Energy of the non-locally screened core line

A core hole on one copper site of a Cu₂O₇ dimer can be screened by a ligand hole that stays on the same plaquette or moves to the neighbouring one. This guide derives the energy difference between the two final states, and then the weight of the second one as a function of the Cu–O–Cu bond angle θ. At each pause, write down your prediction before reading on.

1. Premises and conventions

Count holes. The reference state has every Cu in d¹⁰ and every O in p⁶. The dimer consists of two CuO₄ plaquettes sharing one corner oxygen, and it holds two valence holes. The model is defined by these premises:

(a) Each copper i = 1, 2 has one valence orbital dᵢ, of x²−y² type in its own plaquette. A hole in it has energy 0.
(b) A hole in any oxygen p orbital has energy Δ > 0. There is no oxygen–oxygen hopping, and orbitals on different atoms are orthogonal.
(c) dᵢ hops with amplitude t > 0 to each of the four p orbitals pointing at it. Orbital signs are chosen to make all these amplitudes positive.
(d) Two holes in the same d orbital repel with energy U. Other valence repulsions are set to zero.
(e) The core hole sits on copper 1. It is a static charge that raises the energy of each hole in d₁ by Q. It has no other interaction with the valence holes, and its own energy is a common constant, which is dropped.
(f) Δ < Q and Δ < U, and the plaquette hopping T defined below is small compared with Δ, Q − Δ and U − Δ.
(g) The initial state is the lowest state with total valence spin zero. Core ionisation is sudden.

The static core charge does not act on valence spin, so the final states reached also have total valence spin zero. The binding energy is the final energy minus the initial energy. All lines share the initial energy, so a lower final state means a lower binding energy.

2. From seven oxygens to two ligand orbitals

Copper i couples to one combination of its four p orbitals, the normalised sum

Lᵢ = ½ (p₁ + p₂ + p₃ + p₄).

The matrix element between dᵢ and Lᵢ is 4 · t/2, so the plaquette hopping is T = 2t.

Pause. L₁ and L₂ each contain a p orbital of the shared oxygen. At which bond angle are they orthogonal?

The two orbitals on the bridge point along unit vectors e₁ and e₂ towards the two coppers. Two p orbitals of one atom overlap by the scalar product of their directions, here e₁·e₂ = cos θ up to a sign. Each enters its Lᵢ with coefficient ½. Reversing the signs of d₂ and L₂ together leaves T unchanged, so the overlap can be taken as non-negative:

S = ⟨L₁|L₂⟩ = |cos θ| / 4, for π/2 ≤ θ ≤ π.

The overlap vanishes at the right angle θ = π/2 and reaches 1/4 for the straight bond.

Perturbation theory is simplest with orthonormal orbitals λ₁ and λ₂. Define them by

L₁ = cos φ λ₁ + sin φ λ₂
L₂ = sin φ λ₁ + cos φ λ₂
sin 2φ = S, with 0 ≤ φ < π/4.

Both right-hand sides have norm 1 and their overlap is 2 sin φ cos φ = S, as required. All oxygen orbitals have energy Δ, so λ₁ and λ₂ also have energy Δ and no hopping connects them. The hopping amplitudes become

within a plaquette (d₁–λ₁ and d₂–λ₂): T cos φ
between plaquettes (d₁–λ₂ and d₂–λ₁): T′ = T sin φ.

The bond angle therefore controls the inter-plaquette hopping T′.

3. Which final states compete?

Write |ab⟩ for the normalised spin singlet with holes in orbitals a and b. With the core hole present and all hopping switched off, the energies are:

|d₁d₂⟩: Q
|λ₁d₂⟩: Δ
|λ₂d₂⟩: Δ
|d₂d₂⟩: U
|λ₁λ₁⟩, |λ₁λ₂⟩, |λ₂λ₂⟩: 2Δ
|d₁λ₁⟩, |d₁λ₂⟩: Q + Δ
|d₁d₁⟩: 2Q + U

Since Δ lies below Q and U, the two states at Δ are the lowest. Both leave copper 1 in d¹⁰.

A = |λ₁d₂⟩ is locally screened. The ligand hole is on the core-hole plaquette, the configuration d¹⁰L, and copper 2 stays d⁹.

B = |λ₂d₂⟩ is non-locally screened. The ligand hole has joined the d hole of copper 2. This singlet d⁹L on one plaquette is the Zhang–Rice singlet.

Pause. A and B are degenerate at this stage. What can separate them when the plaquettes are decoupled?

The answer is virtual hopping inside each plaquette. It lowers the two states by different amounts, because the holes are distributed differently.

4. The matrix elements

The spatial part of |ab⟩ is [a(1)b(2) + b(1)a(2)]/√2, and that of |aa⟩ is a(1)a(2). Let τ be the amplitude for one hole to hop.

If the hole hops to an orbital different from that of the other hole, the singlet matrix element is τ. If it joins the other hole in orbital a, both terms of the symmetric function contribute:

⟨aa|hopping|ab⟩ = (τ + τ)/√2 = √2 τ.

The squared matrix element is then 2τ². This factor of 2 enters both hopping processes of B when the plaquettes are decoupled.

5. Energies for decoupled plaquettes

Set φ = 0. Then A and B do not mix, because the number of holes on each plaquette is conserved. Second-order perturbation theory subtracts, for each intermediate state, the squared matrix element divided by the excitation energy.

Locally screened state A:
• The ligand hole on plaquette 1 hops to d₁. The intermediate energy is Q, which gives −T²/(Q − Δ).
• The d hole on plaquette 2 hops to λ₂. The intermediate energy is 2Δ, which gives −T²/Δ.

E(A) = Δ − T²/(Q − Δ) − T²/Δ

Pause. Write down the two processes for B before reading them. Which one of them involves U?

Non-locally screened state B:
• Plaquette 1 is empty of holes and contributes nothing.
• The ligand hole on plaquette 2 joins the d hole. The intermediate energy is U, which gives −2T²/(U − Δ).
• The d hole joins the ligand hole in λ₂. The intermediate energy is 2Δ, which gives −2T²/Δ.

E(B) = Δ − 2T²/(U − Δ) − 2T²/Δ

Subtracting gives the energy by which the non-locally screened line lies below the local one:

D = E(A) − E(B) = T² [ 1/Δ + 2/(U − Δ) − 1/(Q − Δ) ].

Each term has a clear origin. Local screening gains T²/(Q − Δ) on the core-hole plaquette, and this gain is lost when the hole leaves. The neighbour's gain from d–ligand exchange doubles from T²/Δ to 2T²/Δ, a net T²/Δ. The path through the doubly occupied d orbital adds 2T²/(U − Δ).

Pause. Does Δ < Q, U by itself guarantee that D is positive?

It does not. As Q approaches Δ from above, the negative term grows without bound. The non-local line lies below the local one when

1/Δ + 2/(U − Δ) > 1/(Q − Δ).

A sufficient condition is Q ≥ 2Δ, since then 1/(Q − Δ) ≤ 1/Δ while the U term is positive. If the inequality is reversed, the same formula places the non-local line above. In both cases T must stay small compared with Q − Δ.

6. Coupling the plaquettes

Now let φ be non-zero. Abbreviate

x = 1/(Q − Δ), y = 1/(U − Δ), z = 1/Δ.

The matrix elements from A and B to the intermediate states, in units of T, are:

to |d₁d₂⟩: A cos φ, B sin φ
to |d₂d₂⟩: A √2 sin φ, B √2 cos φ
to |λ₁λ₂⟩: A cos φ, B sin φ
to |λ₁λ₁⟩: A √2 sin φ, B 0
to |λ₂λ₂⟩: A 0, B √2 cos φ

For degenerate states, second-order theory gives a 2 × 2 effective Hamiltonian. Its elements are

H(AA) = Δ − T² [x cos²φ + 2y sin²φ + z (cos²φ + 2 sin²φ)]
H(BB) = Δ − T² [x sin²φ + 2y cos²φ + z (sin²φ + 2 cos²φ)]
H(AB) = −T² sin φ cos φ (x + 2y + z).

Define G = T² (x + 2y + z). Using cos²φ − sin²φ = cos 2φ, these elements give

H(AA) − H(BB) = D cos 2φ
2 H(AB) = −G sin 2φ.

Pause. Will the coupling bring the two lines closer together or push them apart?

The eigenvalues are

E± = Δ − (T²/2)(x + 2y + 3z) ± W/2
W = √[(1 − S²) D² + S² G²].

Rewrite the splitting as W² = D² + S²(G² − D²). Both G − D = 2T²x and G + D = T²(4y + 2z) are positive, so G² > D². The coupling pushes the lines apart. As S → 0 with D > 0, W returns to D.

7. The weight of the non-local line

In the sudden approximation, the weight of a final state f is |⟨f|g⟩|², where g is the initial valence state. Before ionisation the singlet |d₁d₂⟩ has energy 0 and is the lowest. First-order hopping of the hole on copper 1 adds

−(T/Δ)(cos φ A + sin φ B).

Hopping of the hole on copper 2 adds |d₁λ₂⟩ and |d₁λ₁⟩, which have no overlap with the final states through first order.

Write the zeroth-order final state as f = αA + βB. Its first-order correction contains |d₁d₂⟩ with amplitude

−T (α cos φ + β sin φ)/(Q − Δ).

Pause. There are two contributions to ⟨f|g⟩. Do they add or cancel?

They have the same sign and add:

⟨f|g⟩ = −T (x + z)(α cos φ + β sin φ).

The prefactor is common to both lines. Since (α, β) for the two lines are orthonormal, their combined weight is T²(x + z)² at leading order. The division between them is set by the projection of the unit vector v = (cos φ, sin φ) on each eigenvector.

Let M be the effective Hamiltonian minus its mean eigenvalue. The projector on the lower eigenvector is ½ − M/W, because M has eigenvalues ±W/2. The expectation value needed is

v·Mv = ½ [D cos²2φ − G sin²2φ].

Hence the lower line receives the share

P = ½ { 1 − [(1 − S²) D − S² G] / W }

of the combined weight. For D > 0, the lower line is the one that becomes B when S → 0. Expanding to second order in S gives

P → (S²/4)(1 + G/D)² = (cos²θ/64)(1 + G/D)².

At small φ, S = sin 2φ gives S/2 → φ and T′/T → φ. The share is thus proportional to (T′/T)² and vanishes with the inter-plaquette hopping. Its energy offset does not vanish: it tends to D. At θ = π/2 the non-local state exists at its own energy but cannot be reached from the initial state.

The 1 in the bracket comes from the direct overlap of v with B, and G/D from the mixing of A into the lower line. The expansion requires S small and SG small compared with D.

8. Numerical illustration: the dimer at three bond angles

Take a model Cu₂O₇ dimer with assumed parameters Δ = 3 eV, U = 9 eV, Q = 8 eV and T = 0.3 eV. These values satisfy Q ≥ 2Δ, so D must be positive.

The three contributions are

T²/Δ = 30.0 meV
2T²/(U − Δ) = 30.0 meV
T²/(Q − Δ) = 18.0 meV.

Adding the first two and subtracting the third gives D = 42.0 meV. Adding all three gives G = 78.0 meV.

Pause. Before reading the table, predict what happens to the splitting and to the share as the bond is bent from straight to a right angle.

θ = π: S = 1/4, W = 45.1 meV, P = 0.118
θ = 2π/3: S = 1/8, W = 42.8 meV, P = 0.0312
θ = π/2: S = 0, W = 42.0 meV, P = 0

The share falls to zero at the right angle, while the splitting falls to the finite value D.

Bending the bond from straight to a right angle removes the whole share P of the lower line, but leaves the splitting W at 93% of its straight-bond value. The plot shows both leading-order results against θ, each divided by its value at θ = π, with Δ = 3 eV, U = 9 eV, Q = 8 eV and T = 0.3 eV held fixed.

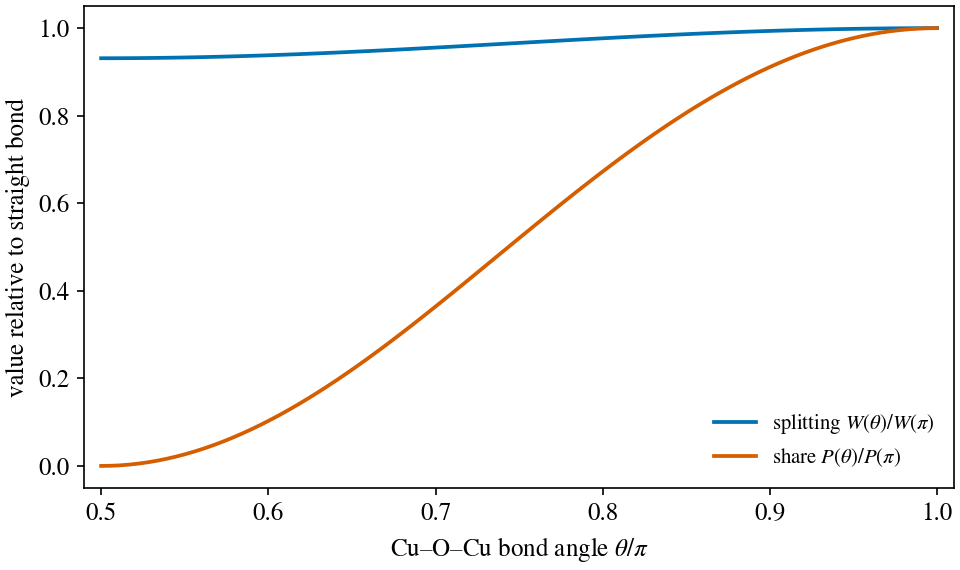

As a check on the straight dimer, diagonalising the full two-hole singlet Hamiltonian with the same parameters gives a splitting of 43.3 meV and a share of 0.121. These values include all orders in T, whereas W and P are the leading-order results.

For this model, the non-locally screened line in the weak-coupling limit lies 42.0 meV below the locally screened d¹⁰L line.